Appendix A. Reconstruction of the lesser Green's function and inference of the parameters of a quenched Hubbard dimer

A.1 Conventions and premises

Consider fermions in a finite set of orthonormal orbitals, evolving from the time t = 0. We set ħ = 1 in the equations and restore it for numerical values; ∫[a,b] denotes an integral from a to b. The lesser and greater Green's functions are the matrices

G<_ij(t,t′) = i⟨c_j†(t′)c_i(t)⟩,  G>_ij(t,t′) = −i⟨c_i(t)c_j†(t′)⟩,

and the one-particle density matrix is ρ(t) = −iG<(t,t). With the step function θ, the retarded and advanced functions are G^R = θ(t−t′)(G> − G<) and G^A = −θ(t′−t)(G> − G<). The anticommutation rules and Hermitian conjugation give

G^R(t+0,t) = −i,  G^A(t,t+0) = i,
G<(t,t′)† = −G<(t′,t),  G^R(t,t′)† = G^A(t′,t).  (A1)

The initial state is taken to obey Wick's theorem, as a Slater determinant does, so that no initial-correlation terms arise. The one-particle Hamiltonian h(t) includes the Hartree–Fock potential. The remaining self-energy Σ has bounded, continuous lesser and greater components, with the same conjugation rules as G. Under these premises the Kadanoff–Baym equation and the retarded Dyson equation read

[i∂_t − h(t)]G<(t,t′) = ∫[0,t] ds Σ^R(t,s)G<(s,t′) + ∫[0,t′] ds Σ<(t,s)G^A(s,t′),  (A2)

[i∂_t − h(t)]G^R(t,t′) − ∫[t′,t] ds Σ^R(t,s)G^R(s,t′) = δ(t−t′).  (A3)

A.2 The reconstruction equations

Define F(t,t′) = θ(t−t′)G<(t,t′). When i∂_t acts on F, the step function contributes iδ(t−t′)G<(t′,t′) = −δ(t−t′)ρ(t′). Split the first integral of (A2) at s = t′. The part with s > t′ contains F and is moved to the left:

[i∂_t − h(t)]F(t,t′) − ∫[t′,t] ds Σ^R(t,s)F(s,t′) = −δ(t−t′)ρ(t′) + θ(t−t′)Q(t,t′),  (A4)

where

Q(t,t′) = ∫[0,t′] dt₂ [Σ<(t,t₂)G^A(t₂,t′) + Σ^R(t,t₂)G<(t₂,t′)].

The operator on the left is the one in (A3). A linear Volterra equation with a bounded kernel has a unique solution that vanishes for t < t′, so F is G^R applied to the right side of (A4). For t > t′,

G<(t,t′) = −G^R(t,t′)ρ(t′) + ∫[t′,t] dt₁ ∫[0,t′] dt₂ G^R(t,t₁)[Σ<(t₁,t₂)G^A(t₂,t′) + Σ^R(t₁,t₂)G<(t₂,t′)].  (A5)

The integration region is t > t₁ > t′ > t₂ > 0. Hermitian conjugation with (A1) gives, for t < t′,

G<(t,t′) = ρ(t)G^A(t,t′) + ∫[t,t′] dt₁ ∫[0,t] dt₂ [G^R(t,t₂)Σ<(t₂,t₁) + G<(t,t₂)Σ^A(t₂,t₁)]G^A(t₁,t′).  (A6)

These are the reconstruction equations. For given propagators and self-energies they express the two-time function through its time diagonal ρ and its values at earlier times.

A.3 The generalised Kadanoff–Baym ansatz

Dropping the double integrals and joining the two time orders yields the generalised Kadanoff–Baym ansatz,

G<(t,t′) = −G^R(t,t′)ρ(t′) + ρ(t)G^A(t,t′).  (A7)

Since G> − G< = G^R − G^A, its partner is G>(t,t′) = G^R(t,t′)[1 − ρ(t′)] − [1 − ρ(t)]G^A(t,t′). Three properties follow.

First, the ansatz is exact on the time diagonal. By (A1), both one-sided limits of (A7) equal iρ(t). The t₁ interval in (A5) shrinks to zero there, and the omitted term starts as −i(t−t′)Q(t′,t′).

Second, it is causal. Each term of (A7) takes ρ at the earlier of the two times and propagates it to the later one. Combining (A2) with its adjoint at equal times gives

dρ/dt = −i[h,ρ] − Q(t,t) − Q(t,t)†.  (A8)

Suppose that Σ in Q(t,t) is built from Green's functions with times no later than t, and that G^R up to t is fixed by ρ up to t. Inserting the ansatz then closes (A8) as an equation in which the rate of change of ρ depends on its present and past values.

Third, it is exact for mean-field dynamics, because Σ = 0 removes the integrals in (A5) and (A6). In that case G^R(t,t′) = −iθ(t−t′)S(t,t′), where the unitary matrix S solves i∂_t S = h(t)S with S(t′,t′) = 1. Hence

G<(t,t′) = iS(t,t′)ρ(t′) for t > t′,  (A9)

however h depends on time or on ρ.

A solvable case shows that the integrals can be nonzero when Σ ≠ 0. Take two orbitals of zero energy, coupled by a hopping −J, without interaction and with ρ(0) = diag(f₁,f₂). Eliminating orbital 2 gives orbital 1 the self-energies Σ^R = −iJ²θ(t−t′) and Σ< = iJ²f₂. From c₁(t) = c₁ cos Jt + ic₂ sin Jt, its Green's functions are

G^R = −iθ(t−t′) cos J(t−t′),  G< = i(f₁ cos Jt cos Jt′ + f₂ sin Jt sin Jt′).

Integration gives Q(t,t′) = (J/2)(f₁ − f₂) sin 2Jt′. The double integral in (A5) is therefore −(i/2)(f₁ − f₂) sin J(t−t′) sin 2Jt′, which equals the difference between this G< and the ansatz.

A.4 The dimer and the data

As a model of a semiconductor double quantum dot, take two sites holding two electrons of opposite spin:

H = −J ∑_spin (c₁†c₂ + c₂†c₁) − ½v(t)(n₁ − n₂) + U ∑_i (n_i↑ − ½)(n_i↓ − ½).

Here n_i counts the electrons on site i, J > 0 is the hopping and U ≥ 0 the repulsion. This form of H fixes the zero of energy, on which the phase of a two-time function depends. The site potential v(t) has the value v > 0 for t < 0 and is switched off at t = 0.

The dynamics is taken to be spin-restricted time-dependent Hartree–Fock, with both electrons initially in the lower self-consistent orbital of the biased dimer. For each spin write ρ = (1 + xσ_x + yσ_y + zσ_z)/2 with Pauli matrices in the site basis. Then z = ρ₁₁ − ρ₂₂ is the occupation imbalance and x = 2 Re ρ₁₂ the bond order.

The following values were made for this exercise and rounded as the output of such a calculation would be. Their uncertainties are treated as independent standard deviations.

Initial imbalance: z₀ = 0.579 ± 0.002
Period of z(t): T = 0.875 ± 0.003 ps
Phase of −i Tr G<(T,0), taken between 0 and 2π: χ = 2.53 ± 0.01 rad
Bond order at the first zero of z(t): x_m = 0.732 ± 0.002

The task is to find J, U and v from the first three values, with their errors, and to check the result against the fourth.

A.5 The forward problem

An electron on site i feels the potential U(ρ_ii − ½) of the opposite spin. Thus

h = −Jσ_x − ½[v(t) − Uz]σ_z.

The lower orbital has the unit vector (x,y,z) parallel to (2J, 0, v − Uz). Before the quench this gives y = 0, x₀ = √(1 − z₀²) and, with u = U/J,

v = JV,  V = z₀(u + 2/x₀).  (A10)

After the quench, (A8) with Q = 0 becomes

dx/dt = −Uzy,  dy/dt = (2J + Ux)z,  dz/dt = −2Jy.

The first and third equations show that x − uz²/4 is conserved, and x² + y² + z² remains 1. Put z = z₀ cos ξ with ξ = 0 at t = 0. The two conservation laws give

x = x₀ − (uz₀²/4) sin²ξ,  y = (z₀/2)√D sin ξ,
dξ/dt = J√D,  D = 4 + u(x₀ + x).  (A11)

We seek the solution in the range 0 ≤ u < 4x₀/z₀², whose upper end is 9.73 for the given z₀. In this range x > 0 and D ≥ 4, so ξ increases steadily and ρ is periodic. The period obeys

JT = P(u,z₀) = 4∫[0,π/2] dξ/√D = (4/w) K(m),  (A12)

where w² = 4 + 2ux₀, m = u²z₀²/(4w²), and K(m) = ∫[0,π/2] dξ (1 − m sin²ξ)^(−1/2) is the complete elliptic integral of the first kind.

For each trial u, (A12) and (A10) supply a J and a v that reproduce z₀ and T. A further datum is therefore needed, and the ansatz connects the off-diagonal datum χ to the diagonal motion just found.

Write ρ = ψψ†, with ψ(t) = S(t,0)ψ(0). Since ρ(T) = ρ(0), the orbital returns to itself up to a phase factor. By (A9), −i Tr G<(T,0) = ψ(0)†ψ(T), so this factor is e^(iχ). To calculate it, use the bonding and antibonding amplitudes b = (ψ₁ + ψ₂)/√2 and a = (ψ₁ − ψ₂)/√2. They satisfy

|b|² = (1 + x)/2,  2 Re(b*a) = z,  i db/dt = −Jb + (Uz/2)a.

As b does not vanish, its phase advances at the rate

d(arg b)/dt = J − (Uz/2) Re(a/b) = JN,  N = 1 − uz₀² cos²ξ/[2(1 + x)].

Integrating over one period with (A11) gives

χ = Φ(u,z₀) = 4∫[0,π/2] dξ N/√D.  (A13)

The hopping has cancelled, so χ and z₀ determine u without reference to the time scale.

A.6 Uniqueness and inversion

At fixed ξ and z₀,

∂_u D = 2x,  ∂_u N = −z₀²(1 + x₀) cos²ξ/[2(1 + x)²].

In the admitted range uz₀² < 4x₀ < 2(1 + x₀), which makes N positive. The derivative

Φ_u = −4∫[0,π/2] dξ D^(−1/2) [z₀²(1 + x₀) cos²ξ/(2(1 + x)²) + Nx/D]  (A14)

is then negative. Hence Φ falls monotonically from π at u = 0 and stays positive. No multiple of 2π has to be added to χ, and (A13) has at most one root in the range.

The inversion proceeds in three steps. Solving (A13) numerically gives u = 1.008. Equation (A12) then gives P = 2.655, so that J = ħP/T = 1.997 meV and U = uJ = 2.013 meV. Finally, (A10) gives v = 4.002 meV.

A.7 Propagation of the errors

We work to first order in the data errors δz₀, δT and δχ. A subscript z denotes the derivative with respect to z₀ at fixed u, including the dependence of x₀ on z₀. Varying (A13), (A12), U = uJ and (A10) in turn gives

δu = (δχ − Φ_z δz₀)/Φ_u,
δJ/J = −δT/T + (P_u δu + P_z δz₀)/P,
δU = u δJ + J δu,
δv = V δJ + J[z₀ δu + (u + 2/x₀³)δz₀].  (A15)

Differentiation under the integral signs yields the remaining coefficients,

P_u = −4∫[0,π/2] dξ x D^(−3/2),
P_z = −2∫[0,π/2] dξ D_z D^(−3/2),
Φ_z = 4∫[0,π/2] dξ [N_z − ND_z/(2D)] D^(−1/2),

in which

x_z = −z₀/x₀ − (uz₀/2) sin²ξ,
D_z = u(x_z − z₀/x₀),
N_z = −(1 − N)[2/z₀ − x_z/(1 + x)].

At the solution, Φ_u = −0.474, Φ_z = −0.128, P_u = −0.366 and P_z = 0.374. Substituting each line of (A15) into the following ones expresses every parameter shift through the three independent errors. The table lists the signed shift caused by raising one datum by its standard deviation. The standard deviation of the parameter is the root of the sum of squares along the row.

Parameter | from z₀ | from T | from χ | standard deviation
u | -0.0005 | 0 | -0.0211 | 0.021
J (meV) | 0.0007 | -0.0068 | 0.0058 | 0.009
U (meV) | -0.0004 | -0.0069 | -0.0363 | 0.037
v (meV) | 0.0196 | -0.0137 | -0.0127 | 0.027

An error in T rescales all three energies by a common factor and leaves u unchanged. The phase accounts for 96 percent of the variance of U, and it moves J and U in opposite directions. The covariance of two parameters is the sum of the products of their shifts, which gives J and U the correlation coefficient −0.49.

The finite size of the quench matters at this precision. For z₀ → 0, (A13) reduces to Φ = π/√(1 + u/2). Inverting this limit with the given χ would yield u = 1.084, which lies 3.6 standard deviations above the root of the full equation.

The phase Φ is plotted against u, both from (A13) at z₀ = 0.579 and in the limit z₀ → 0. Both curves fall monotonically from π, so each meets the datum χ = 2.53 rad only once. The limiting curve lies above the full one for u > 0, which moves the crossing from u = 1.008 to 1.084.

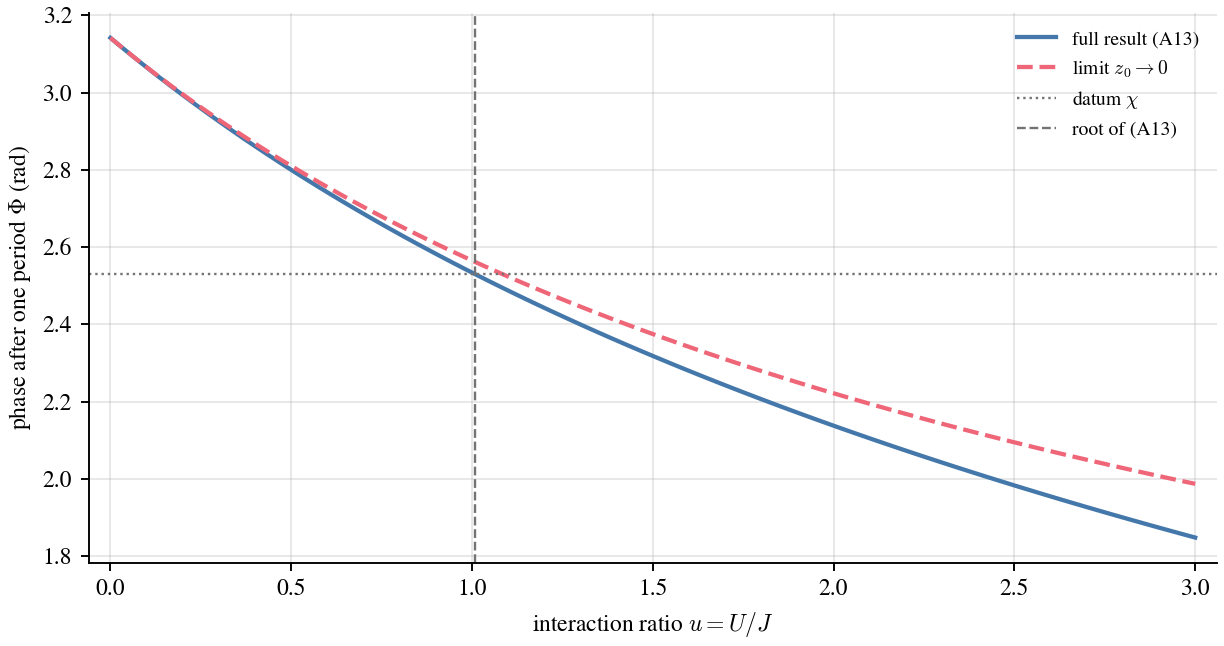

A.8 Check against the time diagonal

The fourth datum has not been used so far. At the first zero of z, ξ = π/2, and (A11) gives an estimate of U/J from equal-time data:

u_d = 4(x₀ − x_m)/z₀²,
δu_d = −(4/z₀²)δx_m − [4/(x₀z₀) + 2u_d/z₀]δz₀.

The result is u_d = 0.994 ± 0.034, less precise than the value obtained from the phase. The two estimates share the error of z₀, so the coefficients of δz₀ in δu_d − δu must be combined before squaring. This gives u_d − u = -0.014 ± 0.039, and the equal-time and two-time data agree within one standard deviation.

The parameters of the mean-field model that produce the data are thus J = 1.997 ± 0.009 meV, U = 2.013 ± 0.037 meV and v = 4.002 ± 0.027 meV. Their ratio U/J = 1.008 ± 0.021 equals 1 within its standard deviation.